# Charged vacancy in a supercell: how the image correction responds

## Setting and conventions

Model high-permittivity gate oxide with one vacancy per simple cubic supercell.

- $q$: signed defect charge; here $q=+2e$.
- $L$: cell edge; here 1.0 nm.
- $\varepsilon$: relative permittivity. Ions are clamped, so only electrons screen; the assumed value is 5.
- A uniform background of density $-q/L^3$ neutralises the cell. The electrostatic potential has zero mean.
- SI units. A positive correction is added to the energy of the charged cell.
- Medium: homogeneous, isotropic, linear.

The image correction is

$$E_{\rm im}=\frac{q^2\alpha}{8\pi\varepsilon_0\varepsilon L}\,B(\varepsilon),\qquad B(\varepsilon)=1-b\left(1-\frac1\varepsilon\right),\qquad b=\frac{\pi}{3\alpha}.$$

Potential alignment is a separate term. It is not part of $E_{\rm im}$.

## Where the two terms come from

**Interaction in the periodic cell.** A unit charge with its images and background produces, near itself,

$$\psi(r)=\frac{1}{4\pi\varepsilon_0\varepsilon}\left[\frac1r-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}+\dots\right].$$

The quadratic term is fixed by the background through Poisson's equation. Cubic symmetry forbids an anisotropic term of that order. The constant follows from the lattice sum over nonzero integer vectors $\mathbf n$, with $n=|\mathbf n|$:

$$\alpha=3-\sum_{\mathbf n\neq0}\left[\frac{e^{-\pi n^2}}{\pi n^2}+\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}\right].$$

This gives $\alpha$ = 2.837 and $b$ = 0.369.

**Localised density.** Let $\rho$ have charge $q$, no dipole, and second moment $Q=\int\rho\,r^2\,d^3r$. Then

$$\iint\rho(\mathbf r)\rho(\mathbf r')|\mathbf r-\mathbf r'|^2\,d^3r\,d^3r'=2qQ.$$

Half the double integral of $\psi-1/(4\pi\varepsilon_0\varepsilon r)$ is the periodic energy minus the isolated energy. To second order in the expansion, the energy to add is therefore

$$E_{\rm iso}-E_{\rm per}=\frac{q^2\alpha}{8\pi\varepsilon_0\varepsilon L}-\frac{qQ}{6\varepsilon_0\varepsilon L^3}.$$

**Screening density.** The external charge is a point $q$ plus the background $-q/L^3$. The medium answers with $-(1-1/\varepsilon)$ times this density:

- $-q(1-1/\varepsilon)$ at the defect, with no second moment;
- $+q(1-1/\varepsilon)/L^3$ spread over the cell.

Since $\int_{\rm cube}r^2\,d^3r=L^5/4$,

$$Q=\frac{q}{4}\left(1-\frac1\varepsilon\right)L^2.$$

**Closure premise.** This $Q$ is inserted into the expression for a localised density. The spread density reaches the cell faces, so the insertion is an assumption of the scheme and not a consequence of the expansion. It gives

$$-\frac{qQ}{6\varepsilon_0\varepsilon L^3}=-\frac{q^2}{24\varepsilon_0\varepsilon L}\left(1-\frac1\varepsilon\right).$$

Division by the leading term yields $-b(1-1/\varepsilon)$, hence $B$. Because $Q$ grows as $L^2$, the quadrupole term falls as $1/L$, like the leading term.

**Base case.** The leading term is 1.63 eV and $B$ = 0.705, so $E_{\rm im}$ = 1.15 eV. For $\varepsilon\to\infty$, $B\to1-b$ = 0.631.

## Question

One condition of the base case is changed at a time. Predict the sign and size of the change in $E_{\rm im}$.

1. The cell edge grows to 1.5 nm.
2. The vacancy charge becomes $+e$.
3. The vacancy charge becomes $-2e$.
4. The clamped-ion permittivity is 5.5 (assumed) instead of 5.
5. The ions are released and screen linearly and fully; the permittivity is then 20 (assumed).

Then:

6. Changes 1 and 5 are made together. Do their factors multiply?
7. Does the quadrupole term grow or shrink in change 5?

## Prediction by reasoning

The result factorises:

$$E_{\rm im}\propto q^2\cdot\frac1L\cdot\frac{B(\varepsilon)}{\varepsilon}.$$

**1. Larger cell.** $B$ does not contain $L$. Both terms scale as $1/L$, so $E_{\rm im}$ falls to 2/3 of its value. The quadrupole term keeps its share.

**2. Smaller charge.** One factor $q$ is the charge acted on; the other sets the strength of images, background and screening density. $E_{\rm im}$ falls to 1/4.

**3. Opposite charge.** Every density changes sign, and every product of two densities stays the same. There is no change in $E_{\rm im}$.

**4. Slightly larger permittivity.** Two effects act in the same direction:

- $1/\varepsilon$ falls;
- the screening fraction $1-1/\varepsilon$ rises, so more is subtracted and $B$ falls.

$E_{\rm im}$ therefore falls faster than $1/\varepsilon$. The local exponent is

$$s=\frac{d\ln E_{\rm im}}{d\ln\varepsilon}=-1-\frac{b/\varepsilon}{B(\varepsilon)}.$$

At the base case $s$ = −1.10. With $s$ held constant, the predicted ratio is $(\varepsilon'/\varepsilon)^s$ = 0.9001.

**5. Released ions.** The leading term falls to 1/4. $B$ falls too, but never below $1-b$. The ratio of new to old correction is thus bracketed before it is calculated:

$$\frac{1-b}{4B(\varepsilon)}<\frac{E_{\rm im}'}{E_{\rm im}}<\frac14,$$

with $\varepsilon$ the clamped-ion value. The lower bound is 0.224. The correction falls by more than a factor of four.

**6. Both changes.** $L$ and $\varepsilon$ sit in separate factors, so the ratios multiply. The energy differences do not add.

**7. Quadrupole term.** Its magnitude varies as $(\varepsilon-1)/\varepsilon^2$, with derivative $(2-\varepsilon)/\varepsilon^3$. Above $\varepsilon=2$ the magnitude shrinks as $\varepsilon$ rises. Its share of the leading term, $b(1-1/\varepsilon)$, grows. In change 5 the term becomes smaller in energy and larger in proportion.

## Calculation

The last column is the ratio to the base case.

| Case | $E_{\rm im}$ (eV) | Change (eV) | Ratio |
|---|---:|---:|---:|
| Base | 1.15 | 0 | 1 |
| 1. Larger edge | 0.768 | −0.384 | 0.667 |
| 2. Charge $+e$ | 0.288 | −0.864 | 0.250 |
| 3. Charge $-2e$ | 1.15 | 0 | 1 |
| 4. Slightly larger $\varepsilon$ | 1.04 | −0.115 | 0.900 |
| 5. Released ions | 0.265 | −0.886 | 0.230 |
| 6. Changes 1 and 5 | 0.177 | −0.975 | 0.154 |

**Check of 4.** The full formula gives a ratio of 0.9004, against 0.9001 from the constant exponent.

**Check of 5.** $B$ drops from 0.705 to 0.649. The ratio lies between the two bounds. Scaling the base correction by $1/\varepsilon$ alone would give 0.288 eV, which is too large.

**Check of 7.** The magnitude of the quadrupole term goes from 0.483 eV to 0.143 eV. Its share of the leading term goes from 29.5 % to 35.1 %.

The energy magnitude is plotted against $\varepsilon$ for the leading term, the quadrupole term and their difference $E_{\rm im}$, with $q=+2e$ and $L$ = 1.0 nm held fixed. The quadrupole term peaks at $\varepsilon=2$. From the clamped-ion to the released-ion permittivity all three curves fall, but on the logarithmic scale the quadrupole term moves closer to the leading term, so its share grows.

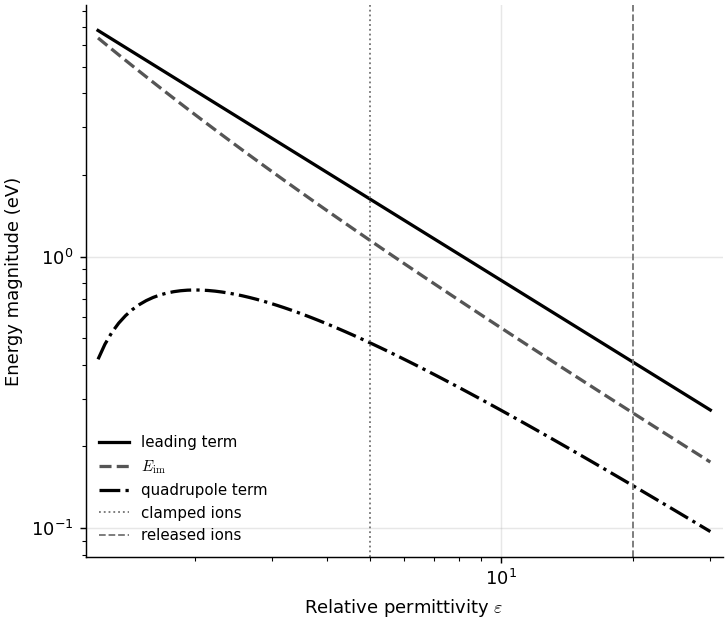

## Two consequences

**Cell size against screening.** With clamped ions, which edge gives the same correction as released ions in the base cell? Since $E_{\rm im}\propto1/L$,

$$L'=L\,\frac{E_{\rm im}(\text{clamped})}{E_{\rm im}(\text{released})}.$$

This is 4.34 nm. The ratio exceeds four because released ions lower $B$ as well as $1/\varepsilon$, while a larger edge leaves $B$ alone.

**Charge-transition level.** Let $E_F$ be measured from the valence-band edge, and let $E(q)$ be the formation energy at $E_F=0$. The $+2/+1$ level satisfies

$$E(+2e)+2E_F=E(+e)+E_F,$$

so $E_F=E(+e)-E(+2e)$. The image correction moves it by

$$\Delta E_F=E_{\rm im}(+e)-E_{\rm im}(+2e)=-\tfrac34E_{\rm im}(+2e).$$

In the base case this is −0.864 eV, towards the valence band. In change 1 the shift shrinks to 2/3 of that size.

## Why alignment is kept separate

Take a point charge in the homogeneous medium. With zero-mean potentials, $Q=0$ and the full energy to add is the leading term $E_1=q^2\alpha/(8\pi\varepsilon_0\varepsilon L)$.

Now align potentials in the part of the cell outside the inscribed sphere of radius $L/2$. Integrating $q\psi$ over the sphere and using the zero mean of the whole cell gives the mean potential outside:

$$\phi_r=-\frac{q\kappa}{4\pi\varepsilon_0\varepsilon L},\qquad \kappa=\frac{\pi/2-\pi\alpha/6+\pi^2/60}{1-\pi/6}.$$

The $q/e$ electrons given to the reservoir are now referred to $\phi_r$. Each level shifts by $-e\phi_r$, so alignment adds $-q\phi_r=(2\kappa/\alpha)E_1$. Together,

$$\frac{E_{\rm im}-q\phi_r}{E_1}=1+\frac{2\kappa}{\alpha}-b\left(1-\frac1\varepsilon\right).$$

- For $\varepsilon\to\infty$ the sum exceeds $E_1$ by 0.036 %. The part removed by the quadrupole term returns through alignment.
- At the base permittivity the sum exceeds $E_1$ by 7.4 %. For this point-charge model and this alignment region, that is the error of the closure premise.

The table therefore gives the response of $E_{\rm im}$. The response of the fully corrected energy also contains the change in the alignment term.